# De Donder relations and the free-energy diagram at working conditions

## Statement

A surface reaction proceeds through elementary steps $i$ at temperature $T$. Step $i$ has forward rate $r_i$, reverse rate $r_{-i}$ and net rate $v_i=r_i-r_{-i}$, all counted as events per surface site and time. Under premises 1–5 below, the following hold.

**(a) De Donder relation.** The reversibility $z_i=r_{-i}/r_i$ of each step is fixed by its reaction free energy at the actual pressures and coverages:
$$z_i=\exp\frac{\Delta G_i}{RT},\qquad \Delta G_i=\Delta G_i^\circ+RT\ln\prod_j a_j^{\nu_{ij}} .$$

**(b) Product rule.** For a single route with stoichiometric numbers $\sigma_i$, reaction quotient $Q$ and equilibrium constant $K$ of the overall reaction,
$$\prod_i z_i^{\sigma_i}=\frac{Q}{K}.$$

**(c) Downhill diagram.** In a steady state with overall rate $v>0$, every step of the route has $\Delta G_i<0$. The free-energy diagram drawn with the working activities therefore descends at each step.

**(d) One slow step.** If all steps except $s$ are quasi-equilibrated, the overall rate is
$$v=\frac{r_s}{\sigma_s}\left[1-\left(\frac{Q}{K}\right)^{1/\sigma_s}\right].$$
The net rate of the slow step itself is $v_s=\sigma_s v$, which lacks the prefactor $1/\sigma_s$.

## Premises and conventions

1. **Stoichiometry.** Step $i$ consumes $\alpha_{ij}$ and produces $\beta_{ij}$ units of species $j$, and $\nu_{ij}=\beta_{ij}-\alpha_{ij}$. Free sites, written $*$, count as a species. Each adsorbate occupies one site, and each step conserves the number of sites.
2. **Activities.** Gases are ideal, with $a_j=p_j/p^\circ$. A pure solid has $a_j=1$. Adsorbates and free sites are randomly distributed over equivalent sites without lateral interactions. All activities are positive.
3. **Mean-field rates.** $r_i=k_i\prod_j a_j^{\alpha_{ij}}$ and $r_{-i}=k_{-i}\prod_j a_j^{\beta_{ij}}$, with rate constants that depend on $T$ alone.
4. **Microscopic reversibility.** At $T$ there is an equilibrium state with positive activities, and in it each step is balanced by its own reverse.
5. **Single route.** Pressures are held fixed. The steady-state conditions for the surface species have a one-dimensional space of solutions, $v_i=\sigma_i v$. Steps are written in the direction that makes $\sigma_i>0$; a step with $\sigma_i=0$ has no net rate and is left out of the route.

Free energies refer to one mole of the step as written.

## Proofs

### Activity of a surface species

Let the surface hold $N_j$ moles of species $j$, free sites included, with $N=\sum_j N_j$. The number of random arrangements and Stirling's formula give the surface free energy
$$G_{\rm surf}=\sum_j N_j\mu_j^\circ+RT\sum_j N_j\ln\frac{N_j}{N}.$$
Differentiation with respect to $N_j$ gives
$$\mu_j=\mu_j^\circ+RT\left[\ln\frac{N_j}{N}+1-\sum_k\frac{N_k}{N}\right]=\mu_j^\circ+RT\ln\theta_j ,$$
because the fractions $\theta_k=N_k/N$ add up to 1. The activity of an adsorbate is thus its coverage $\theta_j$, and that of the free sites is $\theta_*$. Every species now obeys $\mu_j=\mu_j^\circ+RT\ln a_j$, and summation over a step gives
$$\Delta G_i=\sum_j\nu_{ij}\mu_j=\Delta G_i^\circ+RT\ln\prod_j a_j^{\nu_{ij}},\qquad \Delta G_i^\circ=\sum_j\nu_{ij}\mu_j^\circ .$$

### (a) De Donder relation

In the equilibrium state of premise 4, $r_i=r_{-i}$ and $\Delta G_i=0$. The first condition gives $k_i/k_{-i}=\prod_j (a_j^{\rm eq})^{\nu_{ij}}$, and the second equates this product to $\exp(-\Delta G_i^\circ/RT)$. Hence
$$\frac{k_i}{k_{-i}}=K_i=\exp\left(-\frac{\Delta G_i^\circ}{RT}\right).$$
The rate constants do not depend on the activities, so this ratio also holds away from equilibrium. Dividing the two rates of premise 3 then yields
$$z_i=\frac{k_{-i}}{k_i}\prod_j a_j^{\nu_{ij}}=\exp\frac{\Delta G_i}{RT}.$$
The net rate becomes $v_i=r_i(1-z_i)$. Since $r_i>0$, its sign is opposite to that of $\Delta G_i$.

### (b) Product rule

The weighted sum of the steps is the overall reaction: $\sum_i\sigma_i\nu_{ij}$ vanishes for each surface species and equals the overall coefficient $\nu_j$ for each gas or solid. Therefore
$$\sum_i\sigma_i\Delta G_i=\sum_j\nu_j\mu_j=\Delta G=RT\ln\frac{Q}{K},$$
with $Q=\prod_j a_j^{\nu_j}$ and $K=\prod_i K_i^{\sigma_i}$. Coverages have cancelled from the sum. Exponentiation and (a) give the product rule.

### (c) Downhill diagram

In the steady state $v_i=\sigma_i v$ with $\sigma_i>0$. If $v>0$, each $v_i$ is positive, so each $z_i<1$ and each $\Delta G_i<0$. The sum in (b) is then negative, so $Q<K$. If $v<0$, all these signs reverse; if $v=0$, every $\Delta G_i$ vanishes and $Q=K$. These three cases exclude one another, so the sign of $v$ is the sign of $K-Q$.

For integer $\sigma_i$, the diagram starts at zero and adds $\Delta G_i$ each time step $i$ occurs, $\sigma_i$ times in all. It ends at $\Delta G$. For $v>0$ every increment is negative, whatever the order in which the steps are drawn.

A bound follows. For $v>0$ all terms $-\sigma_i\Delta G_i$ are positive and add up to $-\Delta G$, so none exceeds $-\Delta G$. This means $z_i\ge(Q/K)^{1/\sigma_i}$, and for each step of the route
$$v=\frac{r_i(1-z_i)}{\sigma_i}\le\frac{r_i}{\sigma_i}\left[1-\left(\frac{Q}{K}\right)^{1/\sigma_i}\right].$$

### (d) One slow step

From $\sigma_i v=r_i(1-z_i)$ follows $z_i=1-\sigma_i v/r_i$. Inserting this for all steps but $s$ into the product rule gives
$$z_s=\left(\frac{Q}{K}\right)^{1/\sigma_s}\prod_{i\ne s}\left(1-\frac{\sigma_i v}{r_i}\right)^{-\sigma_i/\sigma_s}.$$
Quasi-equilibration of step $i$ means $\sigma_i v/r_i\to0$. The product over $i\neq s$ then tends to 1, and $v=r_s(1-z_s)/\sigma_s$ becomes statement (d). The forward rate $r_s$ is to be taken at the coverages of this limit.

## Illustration: growth of silicon from SiCl₂ and hydrogen

Consider a model silicon surface with the overall reaction
$$\mathrm{SiCl_2+H_2\rightleftharpoons Si(s)+2\,HCl}.$$
The assumed mechanism, in which an added silicon atom leaves the number of sites unchanged, is

1. $\mathrm{SiCl_2+2{*}\rightleftharpoons Si(s)+2\,Cl{*}}$
2. $\mathrm{H_2+2{*}\rightleftharpoons 2\,H{*}}$
3. $\mathrm{H{*}+Cl{*}\rightleftharpoons HCl+2{*}}$

Constant coverages of Cl and H require $2v_1-v_3=0$ and $2v_2-v_3=0$. Hence $\sigma_1=\sigma_2=1$, $\sigma_3=2$, and $v$ is the number of silicon atoms added per site and time.

The conditions are $T=$ 1200 K, $p^\circ=$ 10⁵ Pa, and partial pressures of 20 Pa SiCl₂, 2 × 10⁴ Pa H₂ and 1000 Pa HCl. The assumed standard free energies of steps 1, 2 and 3 are −90, 10 and 30 kJ/mol. The assumed forward rate constants are $k_1=$ 10⁷ s⁻¹, $k_2=$ 2 × 10⁴ s⁻¹ and $k_3=$ 100 s⁻¹; the reverse constants are $k_{-i}=k_i/K_i$. All results below belong to this model.

**Overall driving force.** With $a_1,a_2,a_3$ for the activities of SiCl₂, H₂ and HCl,
$$K=K_1K_2K_3^2,\qquad Q=\frac{a_3^2}{a_1a_2}.$$
These give $K=$ 7.42, $Q=$ 2.50 and $Q/K=$ 0.337, so silicon grows.

**Full steady state.** Every rate contains two surface factors, so put $y=v/(k_3\theta_*^2)$. The balances $v_1=v$ and $v_2=v$ become
$$\frac{\theta_{\rm Cl}^2}{\theta_*^2}=K_1\left(a_1-\frac{k_3y}{k_1}\right),\qquad \frac{\theta_{\rm H}^2}{\theta_*^2}=K_2\left(a_2-\frac{k_3y}{k_2}\right),$$
and $v_3=2v$ becomes
$$\sqrt{K_1K_2\left(a_1-\frac{k_3y}{k_1}\right)\left(a_2-\frac{k_3y}{k_2}\right)}-\frac{a_3}{K_3}=2y .$$
Where both brackets are positive, the left side falls and the right side rises with $y$, so there is at most one solution. It is $y=$ 0.0726. The site balance $\theta_*+\theta_{\rm Cl}+\theta_{\rm H}=1$ then gives $\theta_*=$ 0.391, $\theta_{\rm Cl}=$ 0.503 and $\theta_{\rm H}=$ 0.106. The growth rate is $v=$ 1.11 s⁻¹ per site.

**Diagram.** The reversibilities are $z_1=$ 0.9964, $z_2=$ 0.9982 and $z_3=$ 0.582. Adding the step free energies gives these levels in kJ/mol:

| State reached | Standard activities | Working activities |
|---|---|---|
| Reactants | 0 | 0 |
| After step 1 | -90.0 | -0.036 |
| After step 2 | -80.0 | -0.054 |
| After step 3, first time | -50.0 | -5.456 |
| After step 3, second time | -20.0 | -10.858 |

The standard diagram climbs at step 2 and at both occurrences of step 3. The working diagram descends throughout, and more than nine tenths of its total drop lies in the two occurrences of step 3.

The division of the working diagram's total drop among the steps is plotted against $k_3$, from the full steady state at 1200 K with $k_1=$ 10⁷ s⁻¹, $k_2=$ 2 × 10⁴ s⁻¹, and the pressures and standard free energies given above. As $k_3$ increases, the drop moves from the two occurrences of step 3 to steps 1 and 2. Every contribution stays negative, and their sum remains -10.9 kJ/mol.

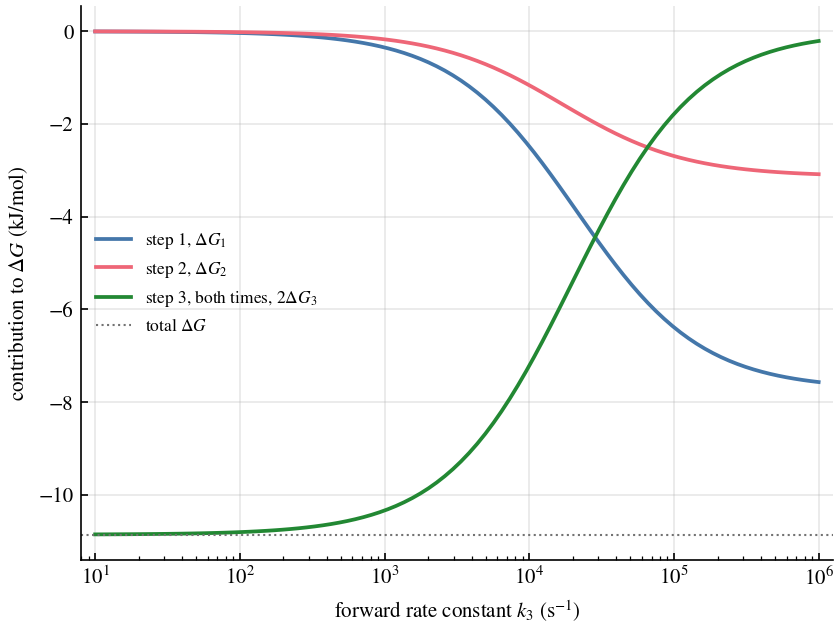

**Slow-step law.** With steps 1 and 2 quasi-equilibrated, $\theta_{\rm Cl}/\theta_*=\sqrt{K_1a_1}$ and $\theta_{\rm H}/\theta_*=\sqrt{K_2a_2}$. Statement (d) with $\sigma_3=2$ then reads
$$v=\frac{k_3}{2}\,\frac{\sqrt{K_1K_2a_1a_2}}{\left(1+\sqrt{K_1a_1}+\sqrt{K_2a_2}\right)^2}\left[1-\sqrt{\frac{Q}{K}}\right].$$
It gives 1.12 s⁻¹, which exceeds the full solution by 0.45 %.

**Reversal.** At fixed pressures of SiCl₂ and H₂, the net rate vanishes when $Q=K$, that is, at
$$p_{\rm HCl}=p^\circ\sqrt{K a_1a_2},$$
or 1720 Pa. By (c), the model surface grows below this pressure and loses silicon above it.